# Rotational branches at a resonance, near an exit threshold

**Model.** An electron of energy $E=$ 2.3 eV meets a homonuclear linear rotor, taken as a model of an N$_2$-like molecule.

- Rotor energies are $Bj(j+1)$, with $B=$ 0.25 meV assumed. Vibrational states do not depend on $j$.
- The transition $v\to v'$ costs $W=$ 2.294 eV (assumed), so $\varepsilon=E-W=$ 6 meV remains for exit with $j'=j$.
- The interaction has finite range $a=$ 0.2 nm (assumed).
- The resonance is assumed to be pure $d$-wave, $l=l'=2$, with body-frame projections $\lambda=\pm1$ of equal strength.

**Conventions.** $d\sigma/d\Omega=(k'/k)|f|^2$. Cross sections are averaged over $m$, summed over $m'$ and integrated over exit angles.

**Task.** For $v\to v'$ from $j=0$, find the branch shares and the mean rotational energy gain.

## Wrong attempt (the answer below is false)

**W1.** Neglect the nuclear Hamiltonian in the Green function. Every branch then has the same exit wave number, and with the on-shell fixed-nuclei amplitude $f(R)$
$$f(vjm\to v'j'm')=\langle v'j'm'|f(R)|vjm\rangle .$$

**W2.** The angular part of $f$ is the projector $P(\hat R)=\sum_{\lambda=\pm1}|2\lambda\rangle\langle2\lambda|$ about the axis $\hat R$. For two axes at angle $\beta$, with $x=\cos\beta$,
$$\tfrac12\mathrm{tr}\,P(\hat R)P(\hat R')=\tfrac12\sum_{\lambda\lambda'}\left[d^2_{\lambda\lambda'}(\beta)\right]^2=\tfrac12(4x^4-3x^2+1)=\sum_L g_LP_L(x).$$
Projecting both axes on $Y_{LM}$ and summing over $M$ shows that $g_L$ is the share of $0\to L$:
$$g_0=\tfrac25,\qquad g_2=\tfrac17,\qquad g_4=\tfrac{16}{35}.$$

**W3.** The mean gain is $B\sum_L L(L+1)g_L=10B=$ 2.50 meV. **This is wrong.**

## Symptom

Lower $\varepsilon$ towards $20B$. The exit wave number of $j'=4$ goes to zero, yet W2 keeps its share at $16/35$. Below $20B$ the channel is closed and the share is still $16/35$.

## Faulty line

The fault is W1, used where the rotational spacing is comparable with the exit energy. Branch $j'=4$ leaves with 1 meV, not 6 meV. A flux factor $k'$ put in by hand does not mend this: the Wigner law for $l'=2$ demands $k'^5$, as shown next. The geometry in W2 stands.

## Mended derivation

**1. Keep the exit energies.**
$$\frac{k_{j'}^2}{q^2}=1-\frac{B[j'(j'+1)-j(j+1)]}{\varepsilon},\qquad q^2=\frac{2m_e\varepsilon}{\hbar^2}.$$

**2. Extract the threshold factor.** The $d$-wave exit amplitude obeys
$$f_{j'm'}\propto\int d^3r\,j_2(k_{j'}r)\,Y^*_{2\mu}(\hat r)\,\langle v'j'm'|V\Psi^+\rangle,\qquad j_2(z)=\frac{z^2}{15}\left(1-\frac{z^2}{14}+\dots\right).$$
Here $qa=$ 0.0794, so the leading term is kept. Then $f_{j'm'}=k_{j'}^2F_{j'm'}$, and the flux factor gives $\sigma\propto k_{j'}^5$.

**3. Freeze the rotor in $F$ alone.** The model takes $F$ as constant over the rotational spacing:
$$F_{j'm'}=\langle j'm'|F(\hat R)|jm\rangle,\qquad F(\hat R)=\sum_{LM}F_{LM}Y_{LM}(\hat R).$$
Clebsch–Gordan orthogonality gives
$$\frac1{2j+1}\sum_{mm'}\langle j'm'|Y_{LM}|jm\rangle\langle j'm'|Y_{L'M'}|jm\rangle^*=\delta_{LL'}\delta_{MM'}\frac{\langle j0L0|j'0\rangle^2}{4\pi}.$$
Hence, for open channels,
$$\boxed{\sigma(j\to j')=\left(\frac{k_{j'}}q\right)^5\sum_L\langle j0L0|j'0\rangle^2s_L}$$
where $s_L$ is the $0\to L$ cross section with its exit wave number set to $q$.

**4. Recover the adiabatic-nuclei laws.** Where one exit wave number may serve for all branches, step 3 applies to $f$ itself, without the threshold factor:
$$\sigma(j\to j')=\sum_L\langle j0L0|j'0\rangle^2\sigma(0\to L).$$

- Since $\sum_{j'}\langle j0L0|j'0\rangle^2=1$, the sum over $j'$ is the orientation-averaged fixed-nuclei cross section for $v\to v'$.
- In the state $|j0\rangle|L0\rangle$ the mean of $\mathbf j\cdot\mathbf L$ is zero, so the mean of $(\mathbf j+\mathbf L)^2$ is $j(j+1)+L(L+1)$. Therefore
$$\sum_{j'}(E_{j'}-E_j)\,\sigma(j\to j')=B\sum_LL(L+1)\,\sigma(0\to L),$$
independent of $j$.

**5. Apply the boxed law.** For $j=0$ the share of branch $L$ is
$$p_L=\frac{g_L(k_L/q)^5}{\sum_{L'}g_{L'}(k_{L'}/q)^5}.$$

## Size of the error

| $j'$ | Wrong share | Mended share |
|---|---|---|
| 0 | 0.400 | 0.843 |
| 2 | 0.143 | 0.147 |
| 4 | 0.457 | 0.0109 |

The mended mean gain is $B(6p_2+20p_4)=$ 0.274 meV. The wrong value is too large by a factor of 9.11.

For $v'=v$ at the same $E$, the exit energy for $j'=j$ is $E$ itself. The flux factor of $0\to4$ is then $\sqrt{1-20B/E}$, which falls short of 1 by 0.00109. The incident energy is the same in both cases; the exit energy sets the flux error.

The mended mean gain approaches the wrong value $10B$ only when the exit energy lies far above $20B$, where $j'=4$ opens; in the worked case, at $\varepsilon=$ 6 meV, it is still close to the bottom of its rise. The plot shows the gain for $v\to v'$ from $j=0$ against $\varepsilon$, with $B=$ 0.25 meV and the weights $g_L$ held fixed and closed branches left out of the mended result.

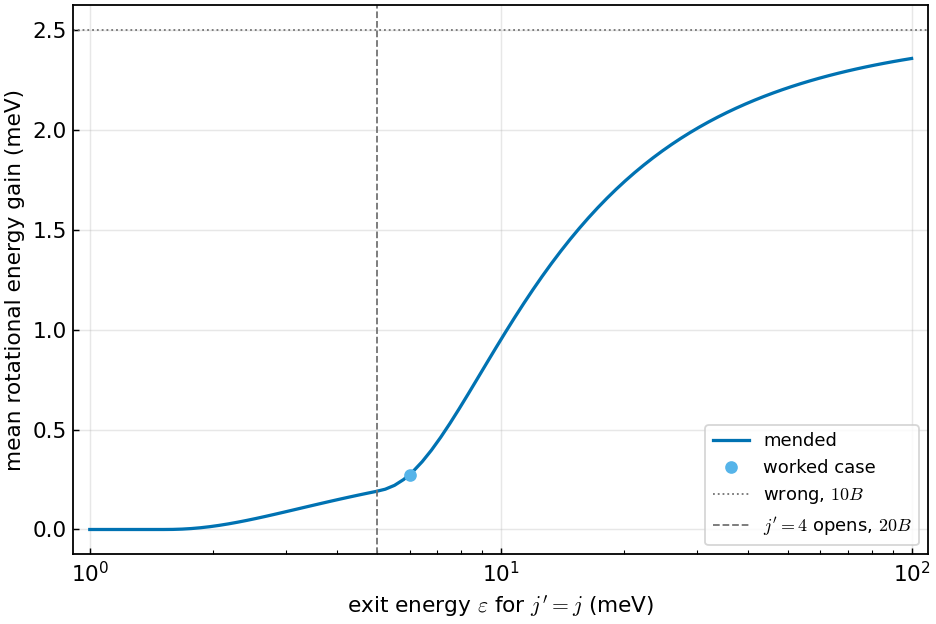

